# Minimum seed thickness on a resistive wafer

## Problem 1: How does the plating current vary from centre to edge?

**Lecturer:** A circular seed film of radius $R$, uniform thickness $h$ and conductivity $\sigma_f$ is contacted by an equipotential ring at $r=R$. Consider the steady state before the deposit has changed $h$. The solution potential $\phi_s$ is uniform over the wafer, and the seed has potential $\phi_m(r)$. Let $i>0$ be the current density that enters the seed from the solution, and let $V(r)=\phi_s-\phi_m(r)-\text{const}$ be the driving voltage, with the constant chosen so that $V=0$ when $i=0$. The interface is linear:

$$i(r)=\frac{V(r)}{\rho},$$

where $\rho$ is a resistance times area, in Ω m². Current inside the film runs in the plane. Find the edge-minus-centre current fraction

$$\Delta=\frac{i(R)-i(0)}{i(0)}.$$

### Solution

**Student:** The current has to travel from the centre to the ring. Shouldn't the outer region, which carries the most sheet current, receive the least new current?

**Lecturer:** Follow the signs. The outward sheet current per unit length is

$$K=-\sigma_f h\,\frac{d\phi_m}{dr}=\sigma_f h\,\frac{dV}{dr}.$$

Since $K$ is positive, $V$ rises outward, and $i=V/\rho$ rises with it. The edge receives the most current.

**Student:** Then I need a second relation between $K$ and $i$.

**Lecturer:** Charge conservation supplies it. All current that lands inside radius $r$ crosses the circle at $r$:

$$2\pi rK(r)=\int_0^r 2\pi r' i(r')\,dr' \quad\Rightarrow\quad \frac{1}{r}\frac{d(rK)}{dr}=i .$$

Insert $K$ and $i$:

$$\frac{d^2V}{dr^2}+\frac1r\frac{dV}{dr}=\frac{V}{\lambda^2},\qquad \lambda^2=\sigma_f h\rho .$$

**Student:** That equation has two solutions, $I_0(r/\lambda)$ and $K_0(r/\lambda)$, the modified Bessel functions. Why may I drop the second?

**Lecturer:** Near the centre $K_0$ behaves as $-\ln r$, so $2\pi r\,dV/dr$ would stay nonzero as $r\to0$. That means a point source of current at the centre, which the conservation law excludes. Hence

$$\frac{i(r)}{i(0)}=I_0\!\left(\frac r\lambda\right),\qquad \boxed{\Delta=I_0\!\left(\frac R\lambda\right)-1}.$$

**Student:** The voltage at the ring has disappeared. Surely a stronger drive makes the profile worse?

**Lecturer:** The equation is linear and homogeneous, so the ring voltage multiplies the whole profile. It raises $i(R)$ and $i(0)$ by the same factor and cancels in $\Delta$. This rests on the premise $i=V/\rho$ with constant $\rho$.

## Problem 2: What thickness does a film of bulk conductivity need?

**Lecturer:** The allowed fraction is $\delta\ll1$. Set $\sigma_f=\sigma_b$, the bulk conductivity. Find the minimum thickness to leading order in $\delta$, and decide whether this leading-order answer errs on the thin or the thick side.

### Solution

**Student:** Do I need Bessel functions for that? I would take $i$ as uniform and integrate the voltage drop.

**Lecturer:** Do so.

**Student:** With uniform $i$, conservation gives $K=ir/2$. The voltage difference between edge and centre is

$$V(R)-V(0)=\int_0^R\frac{ir}{2\sigma_f h}\,dr=\frac{iR^2}{4\sigma_f h}.$$

Dividing by $V=i\rho$ gives the fraction

$$y=\frac{R^2}{4\sigma_f h\rho}=\frac{R^2}{4\lambda^2}.$$

**Lecturer:** The series of the Bessel function confirms this as the first term and supplies the rest:

$$\Delta=I_0(2\sqrt y)-1=\sum_{k=1}^{\infty}\frac{y^k}{(k!)^2}=y+\frac{y^2}{4}+\dots$$

To leading order the condition $\Delta\le\delta$ reads $y\le\delta$. With $\sigma_f=\sigma_b$ it becomes

$$h\ge h_b,\qquad \boxed{h_b=\frac{R^2}{4\sigma_b\rho\,\delta}}.$$

**Student:** You divide by the centre current. If I divide by the mean current instead, do I get another $h_b$?

**Lecturer:** The mean over the disk, with $x=R/\lambda$, is

$$\frac{\bar i}{i(0)}=\frac{2}{x^2}\int_0^x uI_0(u)\,du=\frac{2I_1(x)}{x}=1+\frac y2+\dots$$

So

$$\frac{i(R)-i(0)}{\bar i}=\frac{y+y^2/4+\dots}{1+y/2+\dots}=y-\frac{y^2}{4}+\dots$$

The first term is the same, and so is $h_b$. The two definitions part at order $y^2$. From here on $\Delta$ refers to the centre current.

**Student:** And the side of the error?

**Lecturer:** Every term of the series for $\Delta$ is positive, so $\Delta>y$. A film with $y=\delta$ therefore exceeds the allowance slightly, and the leading-order thickness is too thin. The full condition is $y\le y_\delta$, where

$$I_0(2\sqrt{y_\delta})=1+\delta,\qquad y_\delta=\delta-\frac{\delta^2}{4}+\dots$$

The full solution replaces $h_b$ by

$$h_b\,\frac{\delta}{y_\delta}=h_b\left(1+\frac\delta4+\dots\right).$$

## Problem 3: What does surface scattering add?

**Lecturer:** Now let carriers also scatter at the film surfaces. Assume that scattering rates add, that the bulk rate is $v/\ell$ with carrier speed $v$ and mean free path $\ell$, and that the surface rate is $cv/h$ with a constant $c>0$. Carrier density and mass keep their bulk values, and resistivity is proportional to the total rate. Find the minimum thickness to leading order in $\delta$.

### Solution

**Student:** The ratio of the total rate to the bulk rate is

$$\frac{\sigma_b}{\sigma_f}=\frac{v/\ell+cv/h}{v/\ell}=1+\frac{s}{h},\qquad s=c\,\ell .$$

So $s$ is the thickness at which the resistivity is twice the bulk value. I then correct the bulk answer. The resistivity at $h_b$ is higher by $1+s/h_b$, so I need $h_b(1+s/h_b)=h_b+s$. Isn't that the end of it?

**Lecturer:** You evaluated the resistivity at $h_b$, but your film has thickness $h_b+s$, where the resistivity is lower. The thickness must be consistent with its own resistivity. The sheet conductance is

$$\sigma_f h=\frac{\sigma_b h^2}{h+s},$$

and the condition $y\le\delta$ becomes

$$\frac{h^2}{h+s}\ge h_b .$$

**Student:** Could several separate ranges of thickness satisfy that?

**Lecturer:** The derivative settles it:

$$\frac{d}{dh}\frac{h^2}{h+s}=\frac{h(h+2s)}{(h+s)^2}>0 .$$

The left side climbs steadily from zero without bound. It crosses $h_b$ once, and every thicker film passes. At the crossing

$$h^2-h_bh-h_bs=0 .$$

The product of the two roots is $-h_bs<0$, so one root is positive:

$$\boxed{h_{\min}=\frac{h_b+\sqrt{h_b^2+4h_bs}}{2}}$$

**Student:** How far off was my $h_b+s$?

**Lecturer:** Put it into the condition:

$$\frac{(h_b+s)^2}{h_b+2s}-h_b=\frac{s^2}{h_b+2s}>0 .$$

Your film passes with room to spare, so it is thicker than the minimum. At $h=h_b$ the left side is $h_b^2/(h_b+s)<h_b$, so that film fails. Together,

$$h_b<h_{\min}<h_b+s .$$

## Problem 4: How does the minimum scale with wafer size?

**Lecturer:** Keep $\sigma_b$, $\rho$, $\delta$ and $s$ fixed and change $R$. Find the two limiting power laws, the local exponent $p=d\ln h_{\min}/d\ln R$, and bounds on the thickness ratio when the radius grows by a factor $m>1$.

### Solution

**Student:** Since $h_b\propto R^2$, I expect $h_{\min}\propto R^2$. Scattering should just change the prefactor.

**Lecturer:** Test that in the two limits. For $h_b\gg s$ the root expands as

$$h_{\min}=h_b+s+\dots,$$

so the leading term does scale as $R^2$. For $h_b\ll s$ the term $4h_bs$ dominates under the root:

$$h_{\min}\simeq\sqrt{h_bs}=\frac R2\sqrt{\frac{s}{\sigma_b\rho\,\delta}}\;\propto R .$$

**Student:** Scattering makes the film more resistive, yet the growth with $R$ becomes weaker. That sounds backwards.

**Lecturer:** For $h\ll s$ the sheet conductance is $\sigma_bh^2/s$. Doubling the thickness then gives four times the conductance, because the film gains cross-section and loses resistivity together. The requirement still grows as $R^2$, and a thickness growing as $R$ meets it. The absolute thickness is still larger than without scattering, by the bound $h_{\min}>h_b$.

**Student:** What happens between the limits?

**Lecturer:** Take the logarithm of $h_b=h^2/(h+s)$ at $h=h_{\min}$ and differentiate:

$$\frac{d\ln h_b}{d\ln h}=2-\frac{h}{h+s}=\frac{h+2s}{h+s}.$$

With $d\ln h_b/d\ln R=2$,

$$p=\frac{2(h+s)}{h+2s}=1+\frac{h}{h+2s}.$$

To express this through $h_b$, use

$$h_b+4s=\frac{h^2+4sh+4s^2}{h+s}=\frac{(h+2s)^2}{h+s}.$$

Then $h_b/(h_b+4s)=h^2/(h+2s)^2$, and

$$\boxed{p=1+\sqrt{\frac{h_b}{h_b+4s}}}$$

The exponent lies between 1 and 2 and rises with $R$. It equals $3/2$ at $h_b=4s/3$, where $h_{\min}=2s$.

Wafer radius $R$, in units of $2\sqrt{\sigma_b\rho\,\delta s}$, is varied in the figure at fixed $\sigma_b$, $\rho$, $\delta$ and $s$, and the leading-order minimum $h_{\min}$ is plotted in units of $s$ with its two limiting laws. The minimum follows $\sqrt{h_bs}\propto R$ on small wafers and bends over to $h_b\propto R^2$ on large ones. It stays above both lines, which cross where $h_b=s$.

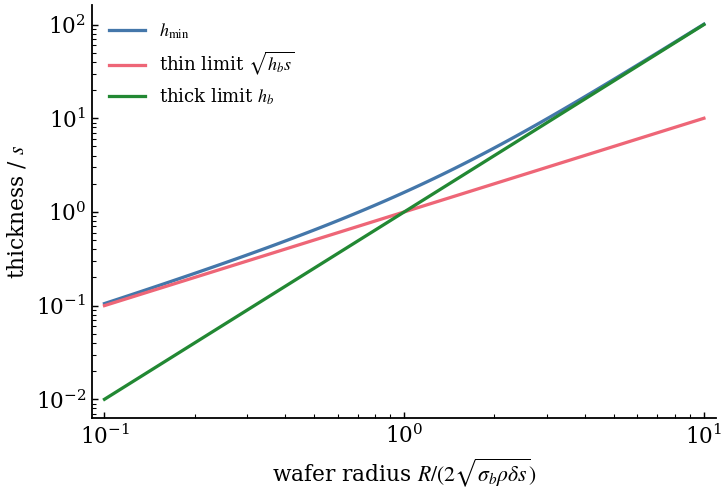

**Student:** For a finite step in radius, which $p$ do I insert?

**Lecturer:** Integrate it:

$$\ln\frac{h_{\min}(mR)}{h_{\min}(R)}=\int_{\ln R}^{\ln (mR)}p\,d\ln R' .$$

Because $1<p<2$ throughout,

$$m<\frac{h_{\min}(mR)}{h_{\min}(R)}<m^2 .$$

## Problem 5: From a 300 mm to a 450 mm wafer

**Lecturer:** A copper seed is to be scaled from a wafer of diameter 300 mm to one of 450 mm, with the contact ring at the wafer edge. We represent it by a model metal film with these parameters, all assumed and the same on both wafers:

- bulk conductivity $\sigma_b$ = 5 × 10⁷ S/m
- interface resistance $\rho$ = 0.02 Ω m²
- scattering length $s$ = 15 nm

The allowed fraction is $\delta$ = 0.1. Find the minimum thickness on each wafer, and judge three shortcuts for the larger one: keep the old thickness, scale it by $m$, or scale it by $m^2$.

### Solution

**Student:** If the parameters are assumed, what do the results say about copper?

**Lecturer:** The thicknesses belong to the model film. The formulas apply to a copper seed that meets the premises, once its own $\sigma_b$, $\rho$ and $s$ are inserted.

**Student:** Then I start with the radii, 150 mm and 225 mm, so $m$ = 1.50. For the smaller wafer, $h_b=R^2/(4\sigma_b\rho\delta)$ gives 56.2 nm. For the larger one it gives 127 nm.

**Lecturer:** Insert these in the root, and in the formula for $p$. For the last row of the table, replace $\delta$ in $h_b$ by $y_\delta$ = 0.09759, the solution of $I_0(2\sqrt{y_\delta})=1+\delta$.

| Quantity | 300 mm wafer | 450 mm wafer |
|---|---|---|
| $h_b$ (nm) | 56.2 | 127 |
| $h_{\min}$, leading order in $\delta$ (nm) | 68.6 | 140 |
| local exponent $p$ | 1.70 | 1.82 |
| minimum from the full Bessel condition (nm) | 70.0 | 143 |

**Student:** The leading-order thickness ratio is 2.04. The bounds from the previous problem are $m$ = 1.50 and $m^2$ = 2.25, so it lies between them. Which single exponent would give this ratio?

**Lecturer:** It is $\ln(h_2/h_1)/\ln m$ = 1.76, where $h_1$ and $h_2$ are the leading-order minima of the smaller and the larger wafer. This is the average of $p$ over $\ln R$, and it lies between the two local exponents in the table.

**Student:** I would still rather use a shortcut. What does each one cost?

**Lecturer:** On the larger wafer, with its own $h_b$, a film of thickness $h$ has

$$y=\delta\,\frac{h_b(h+s)}{h^2},\qquad \Delta=I_0(2\sqrt y)-1 .$$

| Seed on the 450 mm wafer | Thickness (nm) | $y$ | $\Delta$ |
|---|---|---|---|
| old thickness $h_1$ | 68.6 | 0.225 | 0.238 |
| $m\,h_1$ | 103 | 0.141 | 0.146 |
| $h_2$ from the root formula | 140 | 0.100 | 0.103 |
| $m^2h_1$ | 154 | 0.0900 | 0.0921 |

**Student:** So keeping the old seed multiplies $y$ by $m^2$, and scaling by $m$ also breaks the limit. Scaling by $m^2$ passes. Why not use that?

**Lecturer:** It passes with more metal than the model requires: 11.0 nm above the minimum from the full Bessel condition. The $m^2$ rule ignores that the thicker film also has a lower resistivity.

**Student:** But your own $h_2$ gives $\Delta$ = 0.1025, above the allowed 0.1.

**Lecturer:** That is the order-$\delta^2$ excess from Problem 2. Replacing $\delta$ by $y_\delta$ in $h_b$ removes it and adds 3.15 nm. For the model film the answer is therefore 68.6 nm growing to 140 nm at leading order in $\delta$, or 70.0 nm growing to 143 nm when $\Delta\le\delta$ is enforced in full.